Residue and minimum temperature for slowly desorbing chlorides

Student: I am etching InGaAs in cycles on a heated chuck. A chlorine pulse forms InCl₃, and the InCl₃ then desorbs. Why should I care about the residue of earlier cycles? If a fraction exp(−kt) survives the wait, isn't the residue just q exp(−kt)?

Lecturer: That is the residue after the first cycle on a clean surface. The second pulse lands on a surface that still carries it. Let us fix the premises before we count.

1. Each pulse forms q molecules of InCl₃ per unit area, whatever residue is already there.
2. The pulse is so short that we treat it as instantaneous. The time t runs from one pulse to the next.
3. Each molecule desorbs independently of the others, with rate constant k = ν exp(−E/(k_B T)). Here E > 0 is the desorption energy, ν the attempt frequency, k_B the Boltzmann constant and T the absolute temperature.
4. The chuck holds T constant, desorbed molecules do not return, and InCl₃ has no other way to leave.

By "residue" I mean the InCl₃ per unit area at the end of the wait, just before the next pulse.

Student: On a heated chuck the surface is hot during the pulse as well. Doesn't desorption during the pulse spoil your count?

Lecturer: Premise 2 removes that question: the pulse has no duration, so all desorption falls within t. Now let N(s) be the InCl₃ per unit area at time s after a pulse. Premises 3 and 4 give

dN/ds = −kN.

Dividing by N and integrating from 0 to t gives ln[N(t)/N(0)] = −kt, so

N(t) = N(0) exp(−kt).

Student: So exp(−kt) multiplies everything on the surface, old and new?

Lecturer: Yes, because k is the same for every molecule, whatever its age. Let rₙ be the residue after cycle n, and write a = exp(−kt). Just after the next pulse the surface holds rₙ + q. At the end of the wait it holds

rₙ₊₁ = a(rₙ + q).

A steady residue r∞ must reproduce itself:

r∞ = a(r∞ + q)
r∞(1 − a) = aq
r∞ = aq/(1 − a).

Multiplying numerator and denominator by exp(kt) = 1/a gives

r∞ = q/(exp(kt) − 1).

Student: You assumed that a steady state exists. What if the residue keeps growing?

Lecturer: Subtract the steady equation from the cycle equation:

rₙ₊₁ − r∞ = a(rₙ − r∞).

Each cycle multiplies the distance from r∞ by a. Since k and t are positive, 0 < a < 1, and the distance tends to zero from any starting residue. For a clean start, r₀ = 0, repeating the step n times gives

rₙ = r∞(1 − aⁿ) = r∞[1 − exp(−nkt)].

This rises with n and stays below r∞. A limit placed on r∞ therefore protects every cycle of a run that starts clean.

Student: I still distrust the −1 in the denominator. Can you get it without the fixed point?

Lecturer: Sort the residue by age. Molecules from the latest pulse have survived one wait and contribute qa. Those from the pulse before have survived two waits and contribute qa², and so on. After many cycles the sum is

r∞ = q(a + a² + a³ + …) = qa/(1 − a),

by the geometric series, which converges because a < 1. It is the same result, and the −1 comes from the older generations.

Student: If InCl₃ is left behind in each cycle, then each cycle must remove less than q. Doesn't that contradict a steady state?

Lecturer: Count what leaves. Just after a pulse the surface holds r∞ + q, and a fraction 1 − a of it desorbs. From r∞ = aq/(1 − a),

r∞ + q = q/(1 − a),

so the amount leaving is (r∞ + q)(1 − a) = q. In the steady state each cycle removes as much InCl₃ as it forms. The residue is a standing stock that was built up during the first cycles.

Student: Then a measurement of the amount removed per cycle would not reveal the stock?

Lecturer: In the steady state of this model it would not, since that amount equals q for every value of kt. So we put a limit on the stock itself. Choose a tolerance ε > 0 and require r∞ ≤ εq. Dividing by q gives

1/(exp(kt) − 1) ≤ ε.

Both sides are positive, so taking reciprocals reverses the inequality:

exp(kt) − 1 ≥ 1/ε
kt ≥ ln(1 + 1/ε).

Call the right-hand side L. It is positive because 1 + 1/ε > 1.

Student: My first-cycle formula would have given kt ≥ ln(1/ε). Why bother with the extra 1?

Lecturer: Take ε < 1 and set exp(−kt) = ε, as your criterion allows. The steady residue is then

r∞ = qε/(1 − ε),

which is larger than εq. Your criterion meets the tolerance in the first cycle and misses it in the steady state.

Student: Fine. Now turn it into a temperature.

Lecturer: Insert the rate constant:

νt exp(−E/(k_B T)) ≥ L.

Divide by νt and take the logarithm, which preserves the order:

−E/(k_B T) ≥ ln[L/(νt)].

Multiplying by −1 reverses the inequality:

E/(k_B T) ≤ ln(νt/L).

Student: And now you divide by the logarithm. What if it is negative?

Lecturer: The left-hand side is positive at any finite temperature, so the inequality can be met only if the logarithm is positive too, which means νt > L. If νt ≤ L, no finite temperature suffices, because k stays below ν and kt therefore stays below L. With νt > L we may multiply by T and divide by the logarithm:

T ≥ T_min = E/(k_B ln[νt/L]), with L = ln(1 + 1/ε).

Each step can be reversed, so the condition is both necessary and sufficient for r∞ ≤ εq. At T = T_min the steady residue equals εq. Above T_min it is smaller, because k grows with T and r∞ falls as k grows.

Student: The amount q has vanished. Shouldn't a cycle that forms more chloride need a hotter chuck?

Lecturer: Not for a relative tolerance. The cycle equation is linear, so r∞ is proportional to q, and q cancels from r∞ ≤ εq. If you fix an absolute residue r_max instead, set ε = r_max/q. A larger q then means a smaller ε, a larger L and a higher T_min.

Student: Give me numbers for my InCl₃.

Lecturer: We take a model of InCl₃ on InGaAs with three assumed parameters: E = 1.3 eV, ν = 10¹³ s⁻¹ and q = 2 × 10¹⁴ cm⁻². The recipe sets t = 10 s between pulses and a tolerance ε = 0.01. Then

L = ln(1 + 1/ε) = 4.62
ln(νt/L) = 30.71
T_min = E/(k_B ln[νt/L]) = 491.3 K.

At this temperature the steady residue is εq = 2.00 × 10¹² cm⁻².

Student: Suppose I run the chuck 30 K colder, at 461.3 K. Surely that costs me little?

Lecturer: Put it into the formulas. The product kt drops from 4.62 to 0.626. The first cycle on a clean surface leaves 0.534 q, and the steady residue is 1.15 q. The surface then carries more leftover InCl₃ than a whole pulse forms.

The steady residue r∞ and the first-cycle residue r₁ nearly coincide around T_min but separate as the chuck gets colder. The figure shows both, divided by q, against T for t = 10 s, E = 1.3 eV and ν = 10¹³ s⁻¹. Towards low temperature r₁ stays below q, while r∞ climbs past it.

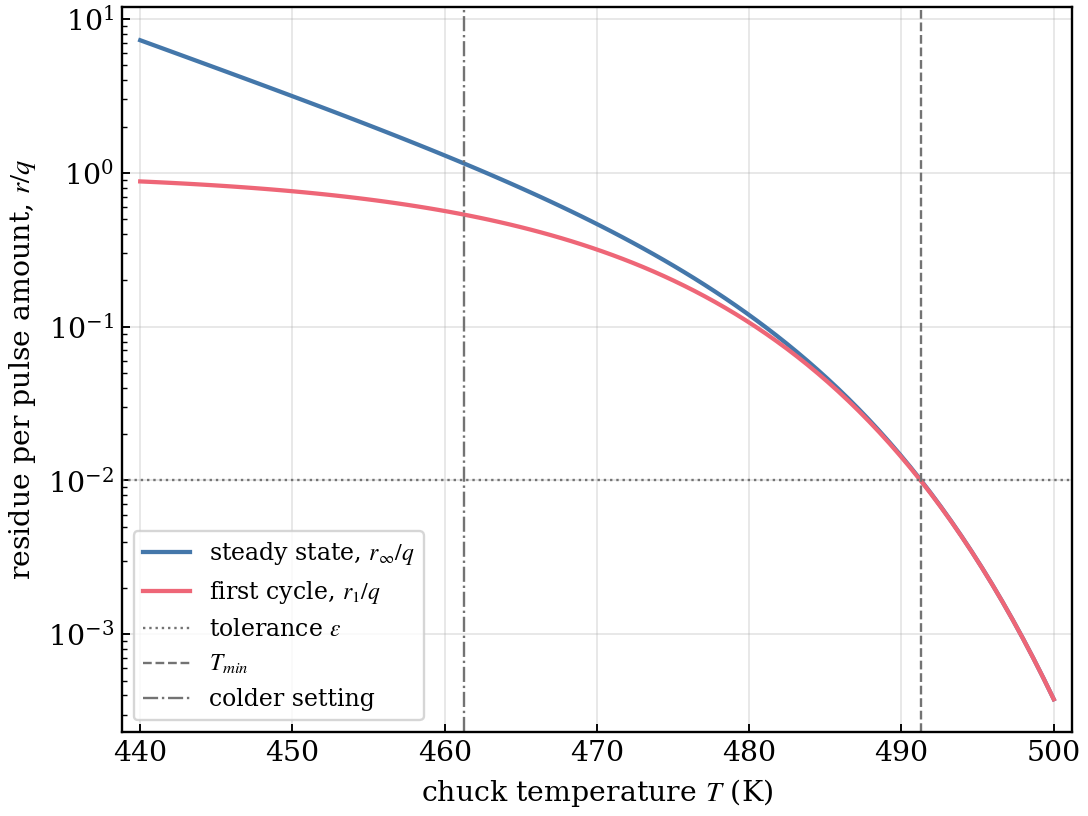

Student: Could I stay at the colder setting and wait longer?

Lecturer: Yes. Solve kt ≥ L for the time instead:

t ≥ (L/ν) exp(E/(k_B T)).

At 461.3 K this gives 73.7 s between pulses, in place of 10 s. These figures belong to the model, since they rest on the assumed E and ν. With other values of E and ν, the same two formulas give the temperature for a chosen wait, or the wait for a chosen temperature.